**Oxygen chemical potential in wet H₂: the assumption of uniform gas composition**

**Statement**

In an ideal H₂–H₂O mixture in equilibrium with an oxide, the oxygen chemical potential is

μ_O = ΔG° + kT ln(p_H₂O/p_H₂).  (1)

Here μ_O is counted per atom from half the chemical potential of O₂ at temperature T and standard pressure p°. ΔG° is the standard Gibbs energy of H₂ + ½O₂ → H₂O, per molecule of H₂O. At fixed composition, μ_O is independent of the total pressure P.

The pressures in (1) are those at the oxide surface. Inserting the pressures of the gas supply assumes that the composition is uniform between supply and surface. At a Ni-YSZ anode under current this assumption fails, because steam formed at the electrolyte must diffuse out. To first order in the current density j, μ_O at the electrolyte then exceeds the supply value by

Δμ₁ = kT δ/[x₀(1 − x₀)], with δ = j L kT/(2ePD).  (2)

Here x₀ is the mole fraction of steam in the supply channel, L the anode thickness, D the effective diffusivity of the gas pair in the pores, and e the elementary charge. The sign of j is positive when H₂ is oxidised.

**Premises**

The anode is a model layer with uniform T and P, in steady state. Its pores hold an ideal binary mixture of H₂ and H₂O, and D is uniform. All H₂ is oxidised at the electrolyte plane, where the oxide surface is in equilibrium with the adjacent gas.

**Where the assumption enters**

Exchange of oxygen between gas and oxide, H₂O ⇌ H₂ + O(oxide), gives μ_O = μ(H₂O) − μ(H₂) at equilibrium. For each ideal gas, μᵢ = μᵢ° + kT ln(pᵢ/p°). In the difference p° cancels, and subtracting ½μ°(O₂) gives (1).

Up to this point every pressure is local. With x the local mole fraction of steam, the pressure ratio is x/(1 − x), from which P has cancelled. The assumption enters when x is set equal to x₀.

**Derivation of the correction**

Let z run from the channel, z = 0, to the electrolyte, z = L. The electrode reaction H₂ + O²⁻ → H₂O + 2e⁻ makes one H₂O for each H₂ and releases two electrons. Steam therefore flows towards the channel at the rate j/(2e) per unit area, and H₂ flows the other way at the same rate. The total molecular flux is zero, so the steam flux is purely diffusive:

−(P/kT) D dx/dz = −j/(2e).

The gradient is constant. Integration from 0 to L gives x(L) = x₀ + δ, with δ as in (2). For x₀ + δ < 1, inserting x(L) and x₀ into (1) and subtracting gives the full shift

Δμ = kT ln{(x₀ + δ)(1 − x₀)/[x₀(1 − x₀ − δ)]}.  (3)

Since the derivative of ln[x/(1 − x)] is 1/[x(1 − x)], the term linear in δ is (2).

This derivative decreases as x rises towards ½. Hence, for δ > 0 and x₀ + δ ≤ ½, the first-order shift (2) is larger than the full shift (3).

If D varies as 1/P, the product PD is constant and the shift does not depend on total pressure. If D does not depend on P, δ varies as 1/P, and μ_O at the electrolyte depends on total pressure even at fixed supply composition.

**Size at the anode**

Take T = 1073 K, P = 100 kPa, x₀ = 0.03 and L = 0.5 mm. The effective diffusivity is an assumed parameter, D = 0.8 cm²/s at this T and P. The model gives:

- j = 0.1 A/cm²: δ = 0.00289, first-order shift 9.18 meV, full shift 8.78 meV.
- j = 0.5 A/cm²: δ = 0.0144, first-order shift 45.9 meV, full shift 37.7 meV.
- j = 1.0 A/cm²: δ = 0.0289, first-order shift 91.8 meV, full shift 65.2 meV.

For comparison, kT is 92.5 meV. At the highest of these currents δ is nearly as large as x₀ itself, and the logarithm (3) replaces its linear term.

The plot below shows the first-order shift (2) and the full shift (3) against current density, with T = 1073 K, P = 100 kPa, x₀ = 0.03, L = 0.5 mm and D = 0.8 cm²/s held fixed. The two agree at small currents and separate as j grows, until at 1.0 A/cm² the first-order shift is too large by 26.6 meV.

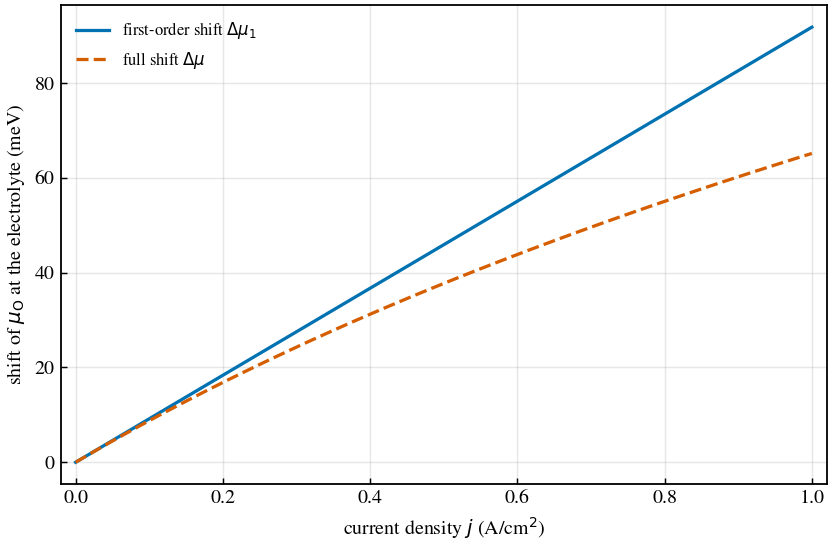

**Consequence for a defect**

Removing an oxygen atom from the oxide to form a neutral vacancy adds +μ_O to the formation free energy. With its other terms unchanged, this energy rises by Δμ at the electrolyte plane. In the dilute limit the equilibrium concentration of neutral vacancies is multiplied by

exp(−Δμ/kT) = x₀(1 − x₀ − δ)/[(x₀ + δ)(1 − x₀)].

At j = 1.0 A/cm² this factor is 0.494 in the model. Using the supply composition there would overestimate the neutral vacancy concentration by a factor of 2.02.